# The Adelman–Doll generalised Langevin equation for surface atoms

An atom landing on a solid pushes on a few surface atoms, and these pass energy to the atoms beneath. For a harmonic solid, the atoms beneath can be eliminated from the equations of motion. They leave three terms in the equation for the surface atoms: a reduction of the stiffness, a friction with memory, and a random force.

## 1. Premises

**Premise 1: a classical harmonic solid.** The solid has finitely many Cartesian displacements $u_i$ with masses $m_i$, and it obeys Newton's laws. In mass-weighted coordinates $x_i=\sqrt{m_i}\,u_i$ its energy is

$$H=\tfrac12\dot x^{T}\dot x+\tfrac12x^{T}Dx,\qquad D_{ij}=\frac{\Phi_{ij}}{\sqrt{m_im_j}} .$$

Here $\Phi$ is the force-constant matrix, a dot is a time derivative, and the superscript $T$ is a transpose. The dynamical matrix $D$ is real and symmetric. The solid is anchored and stable, so $D$ is positive definite.

**Premise 2: a partition.** A projector $P$ selects the primary coordinates, those of the surface atoms to be followed. Its complement $Q=1-P$ selects the rest, called the bath. In this ordering,

$$x=\begin{pmatrix}x_P\\x_Q\end{pmatrix},\qquad D=\begin{pmatrix}D_{PP}&D_{PQ}\\D_{QP}&D_{QQ}\end{pmatrix},\qquad D_{QP}=D_{PQ}^{T}.$$

**Premise 3: local coupling to the adatom.** The arriving atom interacts with the solid through a potential $U$ that depends on its own position and on $x_P$, but not on $x_Q$. The potential may be anharmonic. It exerts the mass-weighted force $f=-\partial U/\partial x_P$.

**Premise 4: a thermal bath at the start.** At $t=0$ the bath positions and velocities follow the canonical distribution at temperature $T$, conditional on the initial state of the primary atoms and the adatom. Angle brackets denote averages over initial conditions, and $k_B$ is Boltzmann's constant.

## 2. Separating the energy

By premises 1 to 3, the equations of motion are

$$\ddot x_P=-D_{PP}x_P-D_{PQ}x_Q+f, \tag{1}$$

$$\ddot x_Q=-D_{QQ}x_Q-D_{QP}x_P. \tag{2}$$

A diagonal block of a positive definite matrix is positive definite. Hence $D_{QQ}$ has orthonormal eigenvectors $e_j$ with positive eigenvalues $\omega_j^2$. These are the vibrational modes of the bath with the primary atoms clamped. Define $\Omega=D_{QQ}^{1/2}$. Any function of $\Omega$ acts on $e_j$ as that function of $\omega_j$, so all such functions are symmetric matrices and commute with one another.

For fixed $x_P$, the force in (2) vanishes at $x_Q=-D_{QQ}^{-1}D_{QP}x_P$. Measure the bath displacement from this relaxed position:

$$y=x_Q+D_{QQ}^{-1}D_{QP}x_P. \tag{3}$$

Substituting (3) into the potential energy cancels the cross terms:

$$\tfrac12x^TDx=\tfrac12x_P^TD_{\rm eff}\,x_P+\tfrac12y^TD_{QQ}\,y,\qquad D_{\rm eff}=D_{PP}-D_{PQ}D_{QQ}^{-1}D_{QP}. \tag{4}$$

Setting $y=0$ shows that $D_{\rm eff}$ is the stiffness of the primary atoms when the bath is relaxed, and that it is positive definite.

## 3. Eliminating the bath

**Solve the bath equation.** In each bath mode, (2) is a harmonic oscillator driven by $-D_{QP}x_P$. Variation of constants gives

$$x_Q(t)=\cos(\Omega t)\,x_Q(0)+\Omega^{-1}\sin(\Omega t)\,\dot x_Q(0)-\int_0^t\Omega^{-1}\sin[\Omega(t-s)]\,D_{QP}\,x_P(s)\,ds. \tag{5}$$

The first two terms solve the undriven equation and carry the initial conditions. The integral and its first derivative vanish at $t=0$, and its second derivative supplies the driving term.

**Integrate by parts.** The aim is to replace the history of the position by the history of the velocity. Since

$$\Omega^{-1}\sin[\Omega(t-s)]=\frac{\partial}{\partial s}\,D_{QQ}^{-1}\cos[\Omega(t-s)],$$

the integral in (5) equals

$$D_{QQ}^{-1}D_{QP}\,x_P(t)-\cos(\Omega t)\,D_{QQ}^{-1}D_{QP}\,x_P(0)-\int_0^tD_{QQ}^{-1}\cos[\Omega(t-s)]\,D_{QP}\,\dot x_P(s)\,ds .$$

Insert this into (5). By (3), the term in $x_P(0)$ combines with $x_Q(0)$ to form $y(0)$:

$$\begin{aligned}x_Q(t)={}&-D_{QQ}^{-1}D_{QP}\,x_P(t)+\int_0^tD_{QQ}^{-1}\cos[\Omega(t-s)]\,D_{QP}\,\dot x_P(s)\,ds\\&+\cos(\Omega t)\,y(0)+\Omega^{-1}\sin(\Omega t)\,\dot x_Q(0).\end{aligned} \tag{6}$$

The bath displacement thus consists of the relaxed position, a lag behind that position, and a free vibration.

**Substitute into the primary equation.** Multiplying (6) by $-D_{PQ}$ and inserting it into (1) gives the Adelman–Doll generalised Langevin equation:

$$\boxed{\ddot x_P=-D_{\rm eff}\,x_P-\int_0^t\Theta(t-s)\,\dot x_P(s)\,ds+R(t)+f} \tag{7}$$

The memory kernel and the random force are

$$\Theta(t)=D_{PQ}\,D_{QQ}^{-1}\cos(\Omega t)\,D_{QP}, \tag{8}$$

$$R(t)=-D_{PQ}\left[\cos(\Omega t)\,y(0)+\Omega^{-1}\sin(\Omega t)\,\dot x_Q(0)\right]. \tag{9}$$

Equations (7) to (9) rest on premises 1 to 3 and hold for each set of initial conditions. Comparing (4) with (8) gives $D_{\rm eff}=D_{PP}-\Theta(0)$: the initial value of the kernel is the stiffness lost when the bath relaxes.

## 4. The memory term is a friction

Define the coupling vectors $b_j=D_{PQ}e_j$. In the bath modes, (8) reads

$$\Theta(t)=\sum_j\frac{b_jb_j^T}{\omega_j^2}\cos\omega_jt. \tag{10}$$

The kernel is symmetric and even in time. The work $W$ done against the memory force up to time $t$ is an integral over the triangle $0\le s'\le s\le t$, and by this symmetry it is half the integral over the full square:

$$W=\frac12\int_0^t\!\!\int_0^t\dot x_P(s)^T\,\Theta(s-s')\,\dot x_P(s')\,ds'\,ds=\sum_j\frac{1}{2\omega_j^2}\left|\int_0^tb_j^T\dot x_P(s)\,e^{i\omega_js}\,ds\right|^2 .$$

Therefore $W\ge0$. Counted from $t=0$, the memory force gives no net energy to the primary atoms.

## 5. The fluctuation–dissipation relation

Premise 4 now fixes the statistics of $R$. At fixed $x_P(0)$, the change from $x_Q$ to $y$ is a shift with unit Jacobian. The potential $U$ and the term in $D_{\rm eff}$ contain no bath variable, so they cancel on normalisation. By (4), the initial bath distribution is proportional to

$$\exp\left[-\frac{\dot x_Q^T\dot x_Q+y^TD_{QQ}\,y}{2k_BT}\right].$$

This is a Gaussian with zero mean and covariances

$$\langle y\,y^T\rangle=k_BT\,D_{QQ}^{-1},\qquad\langle\dot x_Q\dot x_Q^T\rangle=k_BT\,\mathbf 1,\qquad\langle y\,\dot x_Q^T\rangle=0 .$$

The force (9) is linear in these variables, so it is a Gaussian process with $\langle R(t)\rangle=0$. Using $\Omega^{-2}=D_{QQ}^{-1}$, its correlation is

$$\langle R(t)R(t')^T\rangle=k_BT\,D_{PQ}D_{QQ}^{-1}\left[\cos\Omega t\,\cos\Omega t'+\sin\Omega t\,\sin\Omega t'\right]D_{QP}.$$

The addition theorem turns the bracket into $\cos[\Omega(t-t')]$, so

$$\boxed{\langle R(t)R(t')^T\rangle=k_BT\,\Theta(t-t')} \tag{11}$$

In particular, $\langle R(t)R(0)^T\rangle=k_BT\,\Theta(t)$. Under premises 1 to 4, one matrix function determines both the friction and the noise, whatever the form of $U$.

## 6. Illustration: a Si adatom deposited on Si(100)

### The substrate model

Represent the solid under the landing site by an assumed chain with one atom of mass $m$ per (100) layer. The atoms move along the surface normal, with outward displacement positive. Neighbours are joined by equal springs $K$, and $\omega_0=\sqrt{K/m}$. Atom 0 is the primary atom, atoms 1 to $N$ form the bath, and atom $N+1$ is clamped.

Then $D_{PP}=\omega_0^2$ and $D_{PQ}=-\omega_0^2(1,0,\dots,0)$. The block $D_{QQ}$ has $2\omega_0^2$ on its diagonal and $-\omega_0^2$ next to it. Its modes, for $j=1,\dots,N$, are

$$(e_j)_n=\sqrt{\frac{2}{N+1}}\,\sin nq_j,\qquad\omega_j=\omega_m\sin\frac{q_j}{2},\qquad q_j=\frac{j\pi}{N+1},$$

where $\omega_m=2\omega_0$ is the top of the band. With $\sin q=2\sin(q/2)\cos(q/2)$, equation (10) becomes

$$\Theta(t)=\frac{2\omega_0^2}{N+1}\sum_{j=1}^N\cos^2\frac{q_j}{2}\,\cos\omega_jt .$$

At $t=0$ the sum equals $N/2$, so $D_{\rm eff}=\omega_0^2/(N+1)$. Now let $N\to\infty$ at fixed $t$. Then $D_{\rm eff}\to0$, and the sum becomes an integral over $z=\sin(q/2)$. Poisson's integral for the Bessel function $J_1$ gives

$$\Theta(t)=\frac{4\omega_0^2}{\pi}\int_0^1\sqrt{1-z^2}\,\cos(\omega_mtz)\,dz=\omega_0^2\,g_1(t),\qquad g_n(t)\equiv\frac{2nJ_n(\omega_mt)}{\omega_mt}. \tag{12}$$

Here $g_1(0)=1$, and $g_n(0)=0$ for $n\ge2$. Denote the Laplace transform, with variable $p$, by a tilde. The transform of $J_n(\omega_mt)/t$ gives

$$\tilde g_n=\frac{\lambda^n}{\omega_0},\qquad\lambda=\frac{\sqrt{p^2+\omega_m^2}-p}{\omega_m},\qquad p+\omega_0\lambda=\frac{\omega_0}{\lambda}. \tag{13}$$

Thus $\tilde\Theta=\omega_0\lambda$, and the time integral of the kernel, its transform at $p=0$, is $\omega_0$. Multiplying the last relation in (13) by $\lambda^n/\omega_0$ and inverting the transform gives

$$\dot g_1=-\omega_0g_2,\qquad\dot g_n=\omega_0(g_{n-1}-g_{n+1})\quad(n\ge2). \tag{14}$$

### The adatom

The adatom has mass $m$ and mass-weighted coordinate $x_a$. Assume that at $t=0$ it forms a harmonic bond to atom 0, of stiffness $K$ and depth $E_b$, and that the bond stays intact afterwards. With the scaled bond extension $\eta=\omega_0(x_a-x_0)$, the potential is $U=\eta^2/2-E_b$, and $f=\omega_0\eta$.

Write $v=\dot x_a$ and $w=\dot x_0$. The bond forms in the stretched state with $U=0$, while the adatom moves inward with kinetic energy $E_{\rm in}$. Hence $\eta(0)=\sqrt{2E_b}$ and $v(0)=-\sqrt{2E_{\rm in}}$. Take $w(0)$ to be Gaussian, with zero mean and variance $k_BT$, and independent of the bath.

Newton's law for the adatom and equation (7) give

$$\dot v=-\omega_0\eta,\qquad\dot\eta=\omega_0(v-w),\qquad\dot w=-\int_0^t\Theta(t-s)\,w(s)\,ds+R+\omega_0\eta .$$

Transform these equations and set $S=w(0)+\tilde R$. By (13), the third becomes $\tilde w=\lambda\tilde\eta+\lambda S/\omega_0$. The second then becomes $\omega_0\tilde\eta=\omega_0\lambda\tilde v+\lambda\eta(0)-\lambda^2S$. Inserting this into the first and solving yields

$$\omega_0\tilde v=\lambda v(0)-\lambda^2\eta(0)+\lambda^3S,$$

$$\omega_0\tilde\eta=\lambda^2v(0)+(\lambda-\lambda^3)\,\eta(0)-(\lambda^2-\lambda^4)\,S .$$

Each power of $\lambda$ is inverted with (13):

$$v=g_1v(0)-g_2\,\eta(0)+\xi[g_3],\qquad\eta=g_2v(0)+(g_1-g_3)\,\eta(0)-\xi[g_2-g_4]. \tag{15}$$

The random parts have zero mean and the form $\xi[G]=G(t)\,w(0)+\int_0^tG(s)R(t-s)\,ds$.

### The thermal spread

The fluctuation–dissipation relation (11) gives

$$\langle\xi[G]^2\rangle=k_BT\left[G(t)^2+\int_0^t\!\!\int_0^tG(s)\,G(s')\,\Theta(s-s')\,ds\,ds'\right].$$

Differentiating with respect to time,

$$\frac{d}{dt}\langle\xi[G]^2\rangle=2k_BT\,G(t)\left[\dot G(t)+\int_0^t\Theta(t-s)\,G(s)\,ds\right].$$

Both functions $G$ in (15) vanish at $t=0$, so the last bracket has the transform $(p+\omega_0\lambda)\tilde G=\omega_0\tilde G/\lambda$. This lowers each index of $g_n$ by one and multiplies by $\omega_0$. The variances of $v$ and $\eta$ therefore change at the rates $2k_BT\omega_0\,g_2g_3$ and $2k_BT\omega_0\,(g_1-g_3)(g_2-g_4)$. By (14), the functions that have these derivatives and start from zero are

$$\operatorname{Var}v=k_BT\left[1-g_1^2-g_2^2\right],\qquad\operatorname{Var}\eta=k_BT\left[1-g_2^2-(g_1-g_3)^2\right]. \tag{16}$$

The energy of the adatom and its bond, measured from the bottom of the well, is $E=(v^2+\eta^2)/2$. Its mean is $\langle E\rangle=E_{\rm dep}+E_{\rm th}$. The deposition part comes from the mean values in (15), and the thermal part from the variances (16):

$$E_{\rm dep}=\left[\sqrt{E_{\rm in}}\,g_1+\sqrt{E_b}\,g_2\right]^2+\left[\sqrt{E_b}\,(g_1-g_3)-\sqrt{E_{\rm in}}\,g_2\right]^2, \tag{17}$$

$$E_{\rm th}=k_BT\left[1-\tfrac12g_1^2-g_2^2-\tfrac12(g_1-g_3)^2\right]. \tag{18}$$

At large argument $J_n$ oscillates with an amplitude proportional to $t^{-1/2}$, so the amplitude of $g_n$ falls as $t^{-3/2}$. Hence $E_{\rm dep}$ decays as $t^{-3}$ times an oscillating factor. The thermal part tends to $k_BT$, the equipartition value for one kinetic and one potential term.

### Numbers

Take the Si mass as 28.085 amu. The compiled transverse optical wavenumber of bulk Si is $\bar\nu$ = 517 cm⁻¹ (Ioffe Institute). As a model assumption, place the top of the chain's band at this value: $\omega_m=2\pi c\bar\nu$, with $c$ the speed of light.

This gives $\omega_m$ = 97.4 rad/ps and $K=m\omega_m^2/4$ = 111 N/m. The time integral of the kernel is $\omega_0$ = 48.7 ps⁻¹, and the kernel (12) first crosses zero at 39.3 fs.

Let the substrate temperature be 600 K, so that $k_BT$ = 51.7 meV. Let the incident energy be $E_{\rm in}$ = 0.2 eV, and take an assumed bond depth $E_b$ = 2 eV. Equations (17) and (18) give the following energies for the model.

| $t$ (fs) | $E_{\rm dep}$ (meV) | $E_{\rm th}$ (meV) | $\langle E\rangle$ (meV) |
|---|---|---|---|
| 0 | 2200.0 | 0 | 2200.0 |
| 20 | 1578.7 | 15.9 | 1594.6 |
| 50 | 787.3 | 41.6 | 828.9 |
| 100 | 23.8 | 51.1 | 75.0 |
| 200 | 3.2 | 51.6 | 54.8 |
| 500 | 0.6 | 51.7 | 52.3 |

In this model the adatom and its bond start with 2.20 eV. At 200 fs the deposition part is 0.15 % of that energy and is smaller than the thermal part. At 500 fs the friction and the random force together have brought the mean energy to 1.011 times $k_BT$.

Equations (17) and (18) split the mean energy into a deposition part and a thermal part, and the figure follows both and their sum on a logarithmic scale, for $E_{\rm in}$ = 0.2 eV, $E_b$ = 2 eV and $T$ = 600 K. The deposition part drains into the chain, oscillating as it follows its $t^{-3}$ decay, while the thermal part rises and is close to $k_BT$ by 100 fs. The mean energy therefore follows $E_{\rm dep}$ at first and then settles towards $k_BT$ with shrinking oscillations.

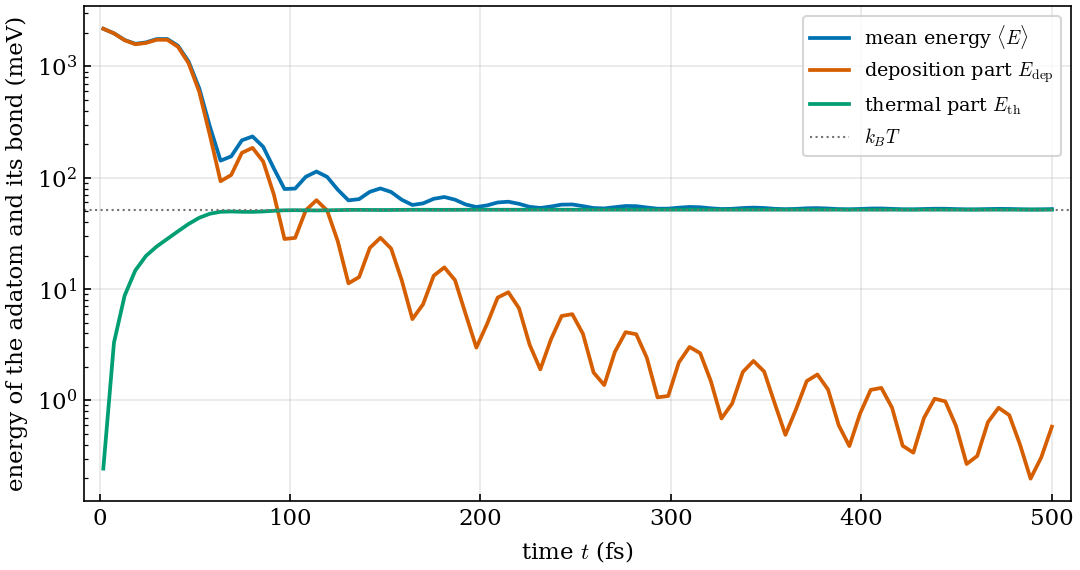

